\section*{The slope of a resonance from the energies of broken dimers}

\textbf{Student:} A halo dimer of two lithium atoms has the binding energy $\hbar^2\kappa^2/2\mu$, where $\mu$ is the reduced mass and $\kappa=1/a$ is the inverse scattering length. A field sweep takes $\kappa$ through zero, and there the gap between the level and the continuum closes. I don't see how adiabatic theory can then tell me anything about the energies of the freed atoms.

\textbf{Lecturer:} Let us make it tell us how steeply $1/a$ depends on the magnetic field. Here are values made for this exercise and rounded as data are. Pairs of lithium-6 atoms, each atom of mass 6.015 amu, start as dimers far on the bound side. The field moves at a constant rate $R$ through the resonance and on. The relative kinetic energy $E$ of each freed pair is then read out, but the zero of the readout is unknown: each reading is $E/h+\varepsilon$, with the same $\varepsilon$ throughout. The mean readings are as follows.

\begin{center}
\begin{tabular}{cc}
$R$ (T/s) & mean reading $y$ (kHz)\\ \hline
20 & 1.57\\
50 & 2.46\\
100 & 3.77\\
200 & 5.69
\end{tabular}
\end{center}

The four means have independent errors with the same standard deviation $\sigma=$ 0.05 kHz. The energy scale and the scale of the rates each carry a relative uncertainty of 1 percent, independent of each other and of $\sigma$. In a separate run at 200 T/s, 62 of 2000 pairs gave readings above 14 kHz. Find $\varepsilon$ and the slope $s=|d(1/a)/dB|$.

\textbf{Student:} Two unknowns, and so far no theory. What is the model?

\textbf{Lecturer:} The relative motion is an $s$ wave, free for $r>0$, and other pairs play no part. With $u=r\psi$ the resonance enters through a condition at the origin:
\begin{equation}
i\hbar\,\partial_t u=-\frac{\hbar^2}{2\mu}\,\partial_r^2u,\qquad
\partial_r u(0,t)=-\kappa(t)\,u(0,t),\qquad \kappa(t)=-bt .
\label{model}
\end{equation}
Here $\mu=m/2$ and $b=sR>0$. Time runs from $-\infty$ to $\infty$, and $t=0$ is the moment of resonance. For $\kappa>0$ the instantaneous bound state is $\sqrt{2\kappa}\,e^{-\kappa r}$; for $\kappa<0$ there is none.

\subsection*{The spectrum}

\textbf{Student:} The usual adiabatic theorem assumes a gap. You have none at $t=0$.

\textbf{Lecturer:} So I won't invoke the theorem there. I'll solve the model. Define $\beta=\mu b/\hbar$ and try
\begin{equation}
u(r,t)=C\int_\Gamma dk\,k\,e^{ikr}f(k,t),\qquad
f=\exp\!\left(-\frac{i\hbar k^2t}{2\mu}-\frac{k^3}{3\beta}\right).
\label{solution}
\end{equation}
The path $\Gamma$ comes in from infinity along $\arg k=2\pi/3$, reaches $k=0$, and leaves along the positive real axis. On both rays $k^3$ is positive, so the integral converges. Each exponential in it solves the free equation. What remains is the condition at $r=0$.

\textbf{Student:} Which must hold at every $t$, not merely at one.

\textbf{Lecturer:} It does. Differentiating $f$ with respect to $k$ gives
\begin{equation}
k\,(ik-bt)\,f=-i\beta\,\frac{\partial f}{\partial k}.
\label{total}
\end{equation}
The integral of the left side is $[\partial_ru-bt\,u]/C$ at $r=0$. The right side is a total derivative, and $f$ vanishes at both ends of $\Gamma$. Hence the condition in (\ref{model}) is met for all $t$.

\textbf{Student:} Fine, but you pulled the cubic exponent out of a hat.

\textbf{Lecturer:} It comes from the adiabatic phase. Write $E=-\hbar^2q^2/2\mu$ on the bound side. The level has this energy at the time $t(E)=-q/b$. Let its amplitude in energy have the phase $\theta(E)$. The phase $\theta-Et/\hbar$ must be stationary at $t=t(E)$, so $d\theta/dE=t(E)/\hbar$. With $dE=-\hbar^2q\,dq/\mu$ this becomes
\begin{equation}
\theta=\int_0^q\frac{\hbar q'^2}{\mu b}\,dq'=\frac{q^3}{3\beta},\qquad
e^{i\theta}\;\longrightarrow\;e^{-k^3/3\beta}\quad\mbox{for } q=-ik .
\label{continuation}
\end{equation}
Positive energy corresponds to an imaginary $q$, and therefore to a complex time.

\textbf{Student:} I could have chosen $q=+ik$. Then your exponential grows.

\textbf{Lecturer:} And the bound-state factor $e^{-qr}$ would become $e^{-ikr}$, an incoming wave. Our dimer is the initial state, with no free pair arriving from outside. The choice $q=-ik$ gives the outgoing wave $e^{ikr}$, as in (\ref{solution}).

\textbf{Student:} You still owe me the constant $C$. Perhaps some of the probability stays near the origin.

\textbf{Lecturer:} We fix $C$ at early times and then count what leaves. For $t\to-\infty$ turn the first ray of $\Gamma$ onto the imaginary axis, $k=iq$. The integral there is
\begin{equation}
C\int_0^\infty dq\,q\,e^{-qr}
\exp\!\left[i\left(\frac{\hbar tq^2}{2\mu}+\frac{q^3}{3\beta}\right)\right].
\end{equation}
Its phase is stationary at $q=-bt=\kappa$, where the second derivative is $\kappa/\beta$. The corner of $\Gamma$ at $k=0$ can be cut through the first quadrant, where $e^{i\hbar|t|k^2/2\mu}$ decays, so it adds no separate wave. Stationary phase gives $|u|\to|C|\sqrt{2\pi\beta\kappa}\,e^{-\kappa r}$. Comparison with the normalised bound state yields
\begin{equation}
|C|^2=\frac{1}{\pi\beta}.
\label{norm}
\end{equation}

\textbf{Student:} And late times?

\textbf{Lecturer:} For $t\to+\infty$ the phase on the imaginary axis has no stationary point with $q>0$. On the real axis there is one at $r=\hbar kt/\mu$, the position of a free particle of wavenumber $k$. The second derivative of the phase has magnitude $\hbar t/\mu$, and $dr=(\hbar t/\mu)\,dk$. Therefore
\begin{equation}
|u|^2dr=2\pi|C|^2k^2e^{-2k^3/3\beta}\,dk
=\frac{2k^2}{\beta}\,e^{-2k^3/3\beta}\,dk .
\label{kspec}
\end{equation}
The integral over $k$ from $0$ to $\infty$ is $1$. The outgoing pairs carry the whole norm, so nothing is left behind. With $dE=\hbar^2k\,dk/\mu$ the energy spectrum is
\begin{equation}
\frac{dP}{dE}=\frac{2\mu k}{\hbar^2\beta}\,e^{-2k^3/3\beta},\qquad
k=\frac{\sqrt{2\mu E}}{\hbar}.
\label{espec}
\end{equation}

\textbf{Student:} Where is the exponentially small transition, if every dimer breaks?

\textbf{Lecturer:} In the tail. Integrating (\ref{espec}) from $E$ upwards gives the fraction of pairs above $E$:
\begin{equation}
F(E)=\exp\!\left[-\left(\frac{E}{E_s}\right)^{3/2}\right],\qquad
E_s=\frac{\hbar^2}{2\mu}\left(\frac{3\mu b}{2\hbar}\right)^{2/3}.
\label{tail}
\end{equation}
At fixed $E$ the exponent is proportional to $1/b$. A slower sweep exponentially suppresses the fraction of pairs above a given energy, although the total probability of breaking is $1$.

\subsection*{From mean energies to the slope}

\textbf{Student:} My table has means, not tails.

\textbf{Lecturer:} The variable $v=(E/E_s)^{3/2}$ has the density $e^{-v}$. Its fractional moments are gamma functions, so
\begin{equation}
\langle E\rangle=\Gamma(5/3)\,E_s,\qquad
\langle E^2\rangle=\Gamma(7/3)\,E_s^2 .
\label{moments}
\end{equation}
Since $b=sR$, the mean energy grows as $R^{2/3}$. Take $R_0=$ 100 T/s as a reference and set $x_i=(R_i/R_0)^{2/3}$. The model for the table is a straight line,
\begin{equation}
y_i=A\,x_i+\varepsilon,\qquad hA=\Gamma(5/3)\,E_s(R_0).
\label{line}
\end{equation}

\textbf{Student:} Then two rows would do.

\textbf{Lecturer:} Two rows would fix two unknowns and leave no test. With four we use least squares. Let bars denote averages over the rows and let $S=\sum_i(x_i-\bar x)^2$. Then
\begin{equation}
A=\frac1S\sum_i(x_i-\bar x)\,y_i,\qquad
\varepsilon=\bar y-A\bar x .
\label{fit}
\end{equation}
The table gives $A=$ 3.33 kHz and $\varepsilon=$ 0.409 kHz.

\textbf{Student:} How do the errors in $y_i$ get into these?

\textbf{Lecturer:} Linearly. In $A$ the datum $y_i$ has the weight $(x_i-\bar x)/S$, and the squares of these weights add to $1/S$. The weights themselves add to zero, so the errors of $A$ and $\bar y$ are uncorrelated. It follows that
\begin{equation}
\sigma_A^2=\frac{\sigma^2}{S},\qquad
\sigma_\varepsilon^2=\sigma^2\left(\frac14+\frac{\bar x^2}{S}\right),\qquad
\mathrm{cov}(A,\varepsilon)=-\frac{\bar x\,\sigma^2}{S}.
\label{errors}
\end{equation}
Numerically $\sigma_A=$ 0.054 kHz and $\sigma_\varepsilon=$ 0.054 kHz. The covariance is negative: a line that is too steep meets the axis too low.

\textbf{Student:} I don't like the offset. I'd force the line through the origin and have one parameter fewer.

\textbf{Lecturer:} Ask the data. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=$ 1.5 for the fit with offset, below its two degrees of freedom. After minimisation over $A$, $\chi^2$ is a parabola in $\varepsilon$ with its minimum at the fitted value and the width $\sigma_\varepsilon$. Setting the offset to zero thus raises $\chi^2$ by $\varepsilon^2/\sigma_\varepsilon^2=$ 58.

The mean reading $y$ is plotted against $x=(R/R_0)^{2/3}$ with $R_0=$ 100 T/s, together with the least-squares lines with and without an offset. The line with offset follows all four readings and meets the vertical axis at $\varepsilon$. The line forced through the origin runs below the reading at the slowest rate and above the one at the fastest.

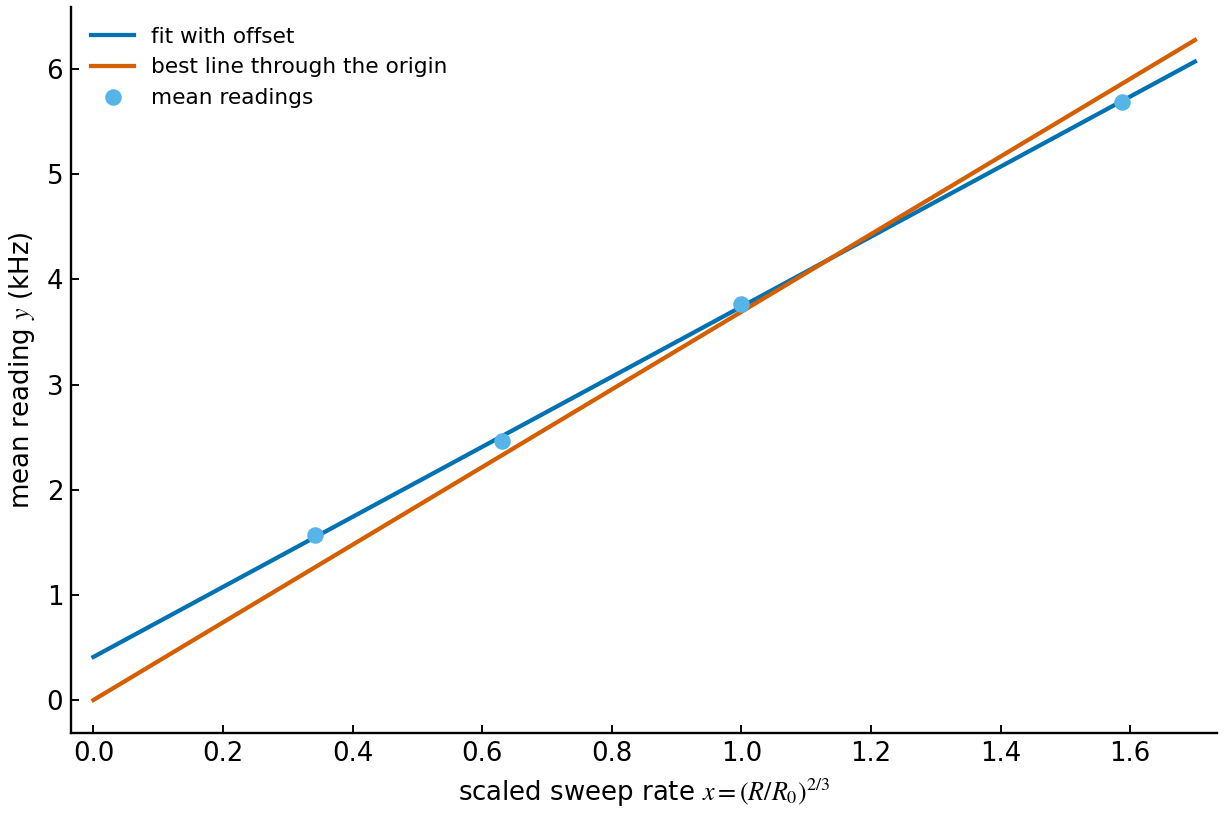

\textbf{Student:} I give in. Now the slope.

\textbf{Lecturer:} Insert $b=sR_0$ into $E_s$ in (\ref{line}) and solve for $s$:
\begin{equation}
s=\frac{2\hbar}{3\mu R_0}
\left[\frac{2\mu hA}{\hbar^2\,\Gamma(5/3)}\right]^{3/2}.
\label{slope}
\end{equation}
The result is $s=$ 0.458 nm$^{-1}$\,T$^{-1}$. Had you forced the line through the origin, you would have found a slope larger by 17 percent.

\textbf{Student:} The energies have errors near one percent at best. Is the slope as good as that?

\textbf{Lecturer:} The power $3/2$ in (\ref{slope}) makes it worse. To first order $\delta s/s=\frac32\,\delta A/A$, so the errors of the means contribute 2.4 percent. Next come the scales. If all readings are multiplied by $1+\eta$, then $A$ is multiplied by the same factor, and $s$ shifts by the relative amount $\frac32\eta$. If all rates are multiplied by $1+\rho$, the ratios $x_i$ stay put while $R_0$ changes, and $s$ shifts by $-\rho$. These three contributions are independent:
\begin{equation}
\left(\frac{\sigma_s}{s}\right)^2=
\frac94\left(\frac{\sigma_A}{A}\right)^2+\frac94\,\sigma_\eta^2+\sigma_\rho^2 .
\label{budget}
\end{equation}
With $\sigma_\eta=\sigma_\rho=$ 1 percent the total is 3.0 percent, or 0.014 nm$^{-1}$\,T$^{-1}$.

\textbf{Student:} Could I reach $\sigma$ with a few hundred pairs per row?

\textbf{Lecturer:} Compute it from the spread of the spectrum. By (\ref{moments}) the variance of $E$ is $[\Gamma(7/3)-\Gamma(5/3)^2]E_s^2$. For $N$ independent pairs the variance of the mean is this divided by $N$. Even with a noiseless readout, an error $\sigma$ therefore requires
\begin{equation}
N=\left(\frac{A x_i}{\sigma}\right)^2
\left[\frac{\Gamma(7/3)}{\Gamma(5/3)^2}-1\right].
\label{pairs}
\end{equation}
That is about 240 pairs at the slowest rate and 5200 at the fastest. A few hundred suffice for the first row but not for the last.

\subsection*{Does the spectrum have the right shape?}

\textbf{Student:} Here is my real objection. Suppose the energies followed a plain exponential law, $F=e^{-E/\langle E\rangle}$, with the same mean at each rate. Your straight line would look just as good.

\textbf{Lecturer:} Correct. The means can't separate the two laws, which is why the separate run is there. At the fastest rate $E_s/h=Ax_4/\Gamma(5/3)=$ 5.86 kHz. Subtract the offset from the threshold reading $y_c=$ 14 kHz and define
\begin{equation}
z=\frac{y_c-\varepsilon}{E_s/h},\qquad F=e^{-z^{3/2}} .
\label{check}
\end{equation}
This gives $z=$ 2.32 and predicts 58 pairs above threshold, against 62 counted.

\textbf{Student:} Without an error on the prediction that means little. And you may not add the errors of $A$ and $\varepsilon$ as if they were independent.

\textbf{Lecturer:} I agree on both points. Differentiating $z$ gives $\delta z=-h\,\delta\varepsilon/E_s-z\,\delta A/A$. Hence
\begin{equation}
\sigma_z^2=\frac{h^2\sigma_\varepsilon^2}{E_s^2}
+\frac{z^2\sigma_A^2}{A^2}
+\frac{2zh\,\mathrm{cov}(A,\varepsilon)}{E_sA},\qquad
\sigma_F=\frac32\sqrt z\,F\,\sigma_z .
\label{ferror}
\end{equation}
The last term of $\sigma_z^2$ is negative, so the correlation reduces the error. A common factor in the energy scale cancels from $z$, and one in the rates leaves $x_4$ unchanged, so neither scale uncertainty enters. Add the binomial variance $N_{\rm t}F(1-F)$ of the count, where $N_{\rm t}=$ 2000. The expected standard deviation of the difference between count and prediction is 8.5 pairs, and the actual difference is smaller.

\textbf{Student:} And my exponential law?

\textbf{Lecturer:} With the same mean and offset it predicts 150 pairs above threshold. The count falls short of that by more than five binomial standard deviations. With these values of the mean and the offset, the run rejects your law and agrees with (\ref{tail}).

\textbf{Student:} Then I'll write down the answer. Within the zero-range model with $1/a$ linear in time, the slope is $s=$ 0.458 $\pm$ 0.014 nm$^{-1}$\,T$^{-1}$. The readout offset is $\varepsilon=$ 0.41 kHz, with a statistical error of 0.054 kHz.

\textbf{Lecturer:} Add the scale error of the offset. It is proportional to the readings, so it changes by the relative amount $\eta$, which is 1 percent of $\varepsilon$, or 0.004 kHz. That is less than a tenth of the statistical error, whereas for $s$ the two scales together contribute 1.8 percent beside the 2.4 percent from the means.